# When squared coefficients are good enough

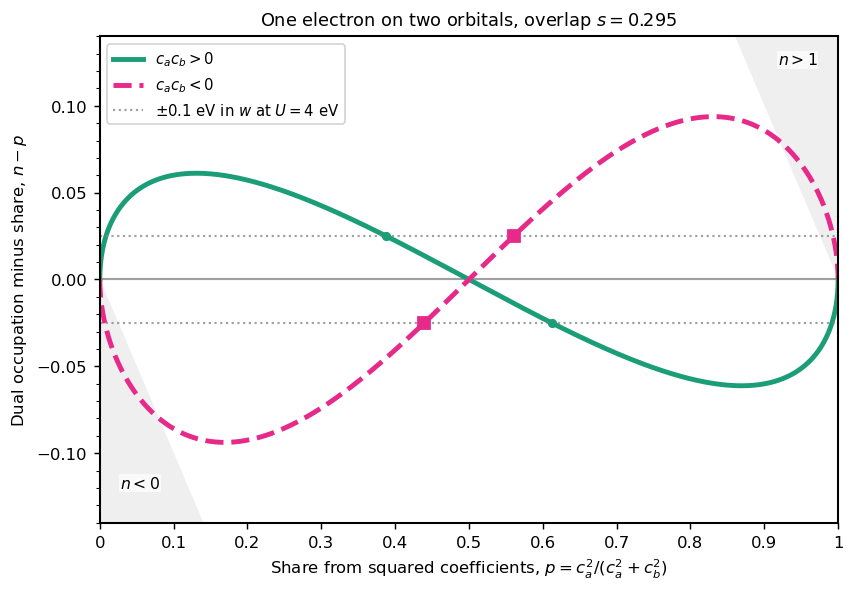

One electron is spread over two atomic orbitals, *a* and *b*, on different atoms. How much of it belongs to *a*? The simple formula squares the two coefficients and takes *a*'s share, $p$. That is the bottom axis.

But the orbitals overlap, here by a fixed $s=0.295$, and the simple formula ignores this. The dual occupation $n$ includes the overlap charge and gives half of it to each orbital. The height of a curve is the error we make by using $p$ instead of $n$.

Start in the middle, where both curves cross zero. With equal coefficients, each orbital owns half, whatever the overlap does.

Now step to the left. The solid teal curve rises: $n$ is larger than $p$, so closer to one half. Here the coefficients have the same sign, and the overlap adds equal charge to both orbitals, which evens out their shares. On the dashed curve the signs are opposite. Equal amounts are taken away from both, and the shares become more uneven.

How far may we step? That depends on what we need $n$ for. In this model it sets an energy, $w=U(\tfrac12-n)$, with $U=4$ eV. Suppose we accept an error of 0.1 eV in $w$. Then $n$ may be wrong by $0.1/4=0.025$, and those are the dotted lines.

Let's predict where the dashed curve meets them. Close to the middle, removing the overlap charge leaves a total of $1-s=0.705$, which must be scaled back up to one electron. Every distance from one half therefore grows by a factor $1/0.705\approx1.42$. The error is 0.42 of the step, so the permitted step is $0.025/0.42\approx0.06$. Check that against the magenta squares.

For the teal curve, the total is $1+s$ instead, and distances shrink by a factor $1/1.295\approx0.77$. The error is only 0.23 of the step. Read the permitted range between the teal circles: it should be nearly twice as wide.

So here is the rule for this overlap and this $U$: **if $p$ lies between 0.44 and 0.56, use the simple formula, whatever the signs.** If you know that the signs are equal, you may go out to the circles.

Beyond that, the price can be high. Take the top of the dashed hump and multiply its height by 4 eV: the error in $w$ is almost 0.4 eV.

Both curves do come back between the dotted lines within the last hundredth at each end. But look where the dashed one is by then: in the grey. There $n$ is below zero or above one, which a share of squares can never be. The number is close enough for $w$, yet $n$ can no longer be read as a fraction of an electron.